# How slow may the oxygen flow controller be in reactive sputtering of aluminium?

**Question.** I sputter an aluminium target in argon and oxygen, and I want to hold it at a steady point in the transition region. At constant oxygen flow this point is unstable. A proportional controller reads the oxygen pressure and corrects the oxygen flow, but the mass-flow controller is slow, so each correction arrives late. Can a suitable gain make up for any delay, or is there a largest delay beyond which no gain works?

---

**Answer.** There is a largest delay. If a small deviation grows at the rate $g$ without feedback, and the correction acts after a delay $T$, a stabilising proportional gain exists if and only if $gT<1$. For a given gain $k$, in the same units as $g$, the conditions are

$$
k>g,\qquad T<\frac{\arccos(g/k)}{\sqrt{k^2-g^2}} .
$$

## 1. Premises and the equation of motion

Let $p$ be the oxygen partial pressure, uniform in a chamber of volume $V$ at constant gas temperature. Gas flows are counted as throughputs, pressure times volume per time. Oxygen enters at the throughput $q$, the pump removes $Sp$ with constant pumping speed $S$, and fresh metal binds $G(p)$. I assume that $G$ is a smooth function of the momentary pressure. The oxygen balance is then

$$
V\frac{dp}{dt}=q-Sp-G(p).
$$

The steady point $p_*$ needs the flow $q_*=Sp_*+G(p_*)$. In the transition region I assume that the metal binds less oxygen when the pressure rises, $G'(p_*)=-\gamma$, with $\gamma>S$.

The slowness of the flow controller is modelled as a pure delay: the flow at time $t$ answers to the pressure at time $t-T$. With $x=p-p_*$ and a constant gain $K$,

$$
q(t)=q_*-K\,x(t-T).
$$

The minus sign means that too much oxygen leads to less flow. Keeping first-order terms in $x$ gives

$$
\frac{dx}{dt}=g\,x(t)-k\,x(t-T),\qquad g=\frac{\gamma-S}{V}>0,\qquad k=\frac{K}{V}.
$$

Without feedback $x$ grows as $e^{gt}$. "Stable" below means that every solution of this linear equation decays to zero.

## 2. The characteristic equation

Inserting $x=e^{\lambda t}$ gives

$$
\Delta(\lambda)=\lambda-g+k\,e^{-\lambda T}=0 .
$$

By the standard theorem for linear delay equations of this (retarded) type, the equation is stable if and only if all roots $\lambda$ have negative real part.

**A gain $k\le g$ fails.** On the real axis $\Delta(0)=k-g\le 0$, while $\Delta(\lambda)\to+\infty$ for $\lambda\to+\infty$. By continuity there is a real root $\lambda\ge 0$. So $k>g$ is necessary, and I assume it from here to the end of section 4.

## 3. The delay at which stability is lost

At $T=0$ the single root is $\lambda=g-k<0$, so the system is stable. Now let $T$ increase.

**Roots can enter the right half-plane through the imaginary axis alone.** A root with $\operatorname{Re}\lambda\ge0$ obeys

$$
|\lambda-g|=k\,e^{-T\operatorname{Re}\lambda}\le k,
$$

hence $|\lambda|\le g+k$. Consider the half-disc $\operatorname{Re}\lambda\ge0$, $|\lambda|\le g+k+1$. It contains every such root, and no root lies on its arc. Since $\Delta$ is analytic in $\lambda$ and continuous in $T$, Rouché's theorem keeps the number of roots inside constant until one reaches the straight edge, which is part of the imaginary axis.

**Where roots reach the axis.** Put $\lambda=i\omega$. The value $\omega=0$ would require $k=g$ and is excluded. Roots come in conjugate pairs, so take $\omega>0$. The real and imaginary parts of $\Delta(i\omega)=0$ are

$$
k\cos\omega T=g,\qquad k\sin\omega T=\omega .
$$

Squaring and adding gives $\omega=\sqrt{k^2-g^2}$. Both the cosine and the sine are positive, so $\omega T$ lies in the first quadrant up to full turns:

$$
\omega T=\theta+2\pi n,\qquad \theta=\arccos\frac gk\in\left(0,\frac{\pi}{2}\right),\qquad n=0,1,2,\dots
$$

The smallest such delay is

$$
T_0(k)=\frac{\arccos(g/k)}{\sqrt{k^2-g^2}} .
$$

For $0\le T<T_0$ no root has reached the axis, and the system is stable.

## 4. A longer delay does not restore stability

At $T=T_0$ the pair $\pm i\omega$ gives an undamped oscillation, so stability is lost. To see what happens beyond, follow a root as a function of $T$. Differentiating $\Delta=0$ gives

$$
\frac{d\lambda}{dT}\left(1-kTe^{-\lambda T}\right)=k\lambda e^{-\lambda T}.
$$

With $k e^{-\lambda T}=g-\lambda$ this becomes

$$
\left(\frac{d\lambda}{dT}\right)^{-1}=\frac{1}{\lambda(g-\lambda)}-\frac{T}{\lambda}.
$$

At $\lambda=i\omega$ the last term is purely imaginary. The first is $1/(\omega^2+i\omega g)$, so

$$
\operatorname{Re}\left(\frac{d\lambda}{dT}\right)^{-1}=\frac{\omega^2}{\omega^4+\omega^2g^2}=\frac{1}{\omega^2+g^2}=\frac1{k^2}>0 .
$$

A complex number and its inverse have real parts of the same sign, so the root moves to the right. The root is simple, because $\partial\Delta/\partial\lambda=1-gT+i\omega T\ne0$; it therefore does follow a smooth path. Every crossing, at $n=0$ and at each later $n$, goes from left to right. The number of unstable roots never falls again, and the system is unstable for all $T>T_0$.

Together with section 2 this proves, for $T>0$,

$$
\boxed{\text{stable}\iff k>g\ \text{ and }\ T<\frac{\arccos(g/k)}{\sqrt{k^2-g^2}}}
$$

## 5. The largest delay for any gain

Use $\theta$ in place of the gain: $k=g/\cos\theta$ and $\omega=g\tan\theta$. Then

$$
gT_0=\theta\cot\theta,\qquad 0<\theta<\frac{\pi}{2}.
$$

Its derivative is

$$
\frac{d}{d\theta}(\theta\cot\theta)=\frac{\sin2\theta-2\theta}{2\sin^2\theta}<0,
$$

because $\sin y<y$ for $y>0$. So $gT_0$ falls steadily from its limit 1 at $\theta\to0$ (where $k\to g$) to 0 at $\theta\to\pi/2$ (where $k\to\infty$). A higher gain tolerates less delay, and

$$
\boxed{\text{a stabilising gain exists}\iff gT<1}
$$

The bound $1/g$ is approached as $k\to g$ from above but never reached. At $gT=1$ no gain works.

For $0<gT<1$ the equation $\theta_T\cot\theta_T=gT$ has one solution $\theta_T$ in $(0,\pi/2)$. The gains that work are

$$
g<k<\frac{g}{\cos\theta_T}=\frac{\theta_T}{T\sin\theta_T}.
$$

## 6. Which gain in the window damps best?

The same theorem answers this. Write $x=e^{\sigma t}y$ with a real $\sigma<g$. Then

$$
\frac{dy}{dt}=(g-\sigma)\,y(t)-k e^{-\sigma T}\,y(t-T),
$$

which is the old equation with $g'=g-\sigma$ and $k'=ke^{-\sigma T}$, and with all roots shifted by $-\sigma$. A gain that places every root at $\operatorname{Re}\lambda<\sigma$ therefore exists if and only if $(g-\sigma)T<1$, that is, $\sigma>\sigma_*$ with

$$
\sigma_*=g-\frac1T .
$$

So no gain can place all roots to the left of $\sigma_*$. The gain

$$
k_*=\frac{e^{gT-1}}{T}
$$

reaches this bound. To check, take any $\sigma$ between $\sigma_*$ and $g$ and set $u=(g-\sigma)T$, so that $0<u<1$. Then $k_*'T=e^{u-1}$. This exceeds $g'T=u$, since $e^y>1+y$ for $y\neq0$. It is also below 1, while the upper end of the window, $\theta/\sin\theta$, is above 1. Thus $k_*$ lies in the window for every such $\sigma$, and its rightmost root has real part $\sigma_*$.

For $gT<1$ this real part is negative, and its magnitude $1/T-g$ shrinks to zero as the delay approaches $1/g$.

## 7. Numerical illustration: a model Al/O₂ chamber

All inputs here are assumed parameters of a model chamber: $V=$ 0.05 m³, $S=$ 0.1 m³/s, $\gamma=$ 0.2 m³/s, and a slow flow controller with $T=$ 0.3 s.

The growth rate is $g=(\gamma-S)/V=$ 2 s⁻¹, so the delay must stay below $1/g=$ 0.500 s. Here $gT=$ 0.600, which is less than 1, and a stabilising gain exists.

Solving $\theta_T\cot\theta_T=gT$ gives $\theta_T=$ 1.05 rad. The results are:

| Quantity | $k$ (s⁻¹) | $K=kV$ (m³/s) |
|---|---|---|
| Lower limit, $g$ | 2 | 0.100 |
| Best damping, $k_*$ | 2.23 | 0.112 |
| Upper limit, $g/\cos\theta_T$ | 4.04 | 0.202 |

The unit of $K$ is the same as Pa m³/s of oxygen throughput per Pa of pressure deviation. At the upper limit the pressure oscillates undamped with the period $2\pi/(g\tan\theta_T)=$ 1.79 s. At $k_*$ the rightmost root has the real part −1.33 s⁻¹. In this model, a flow controller with a delay of 0.500 s or more could not be stabilised by any proportional gain.

Each curve has a sharp minimum, at the gain $k_*$ for its delay, and this minimum rises as the delay grows. Plotted is the real part of the rightmost root against the gain $k$ for three delays, with $g$ held at 2 s⁻¹. For $T=$ 0.3 s the curve is negative between the two limits in the table, for $T=1/g=$ 0.500 s it only touches zero, and for the longest delay it stays positive at every gain.

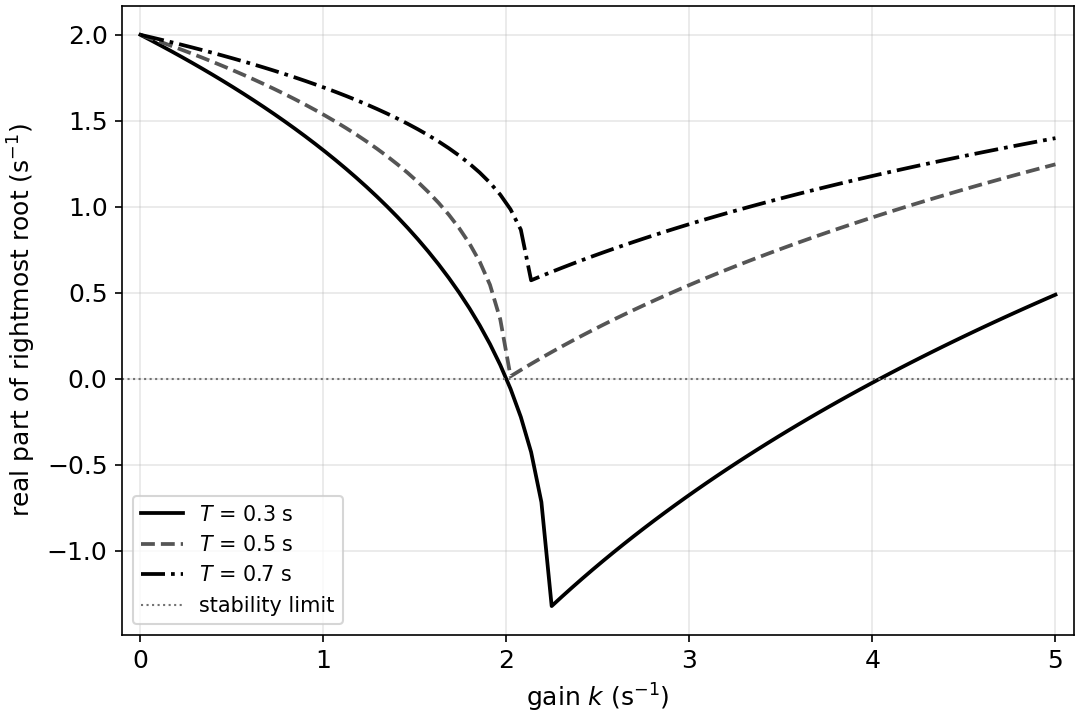

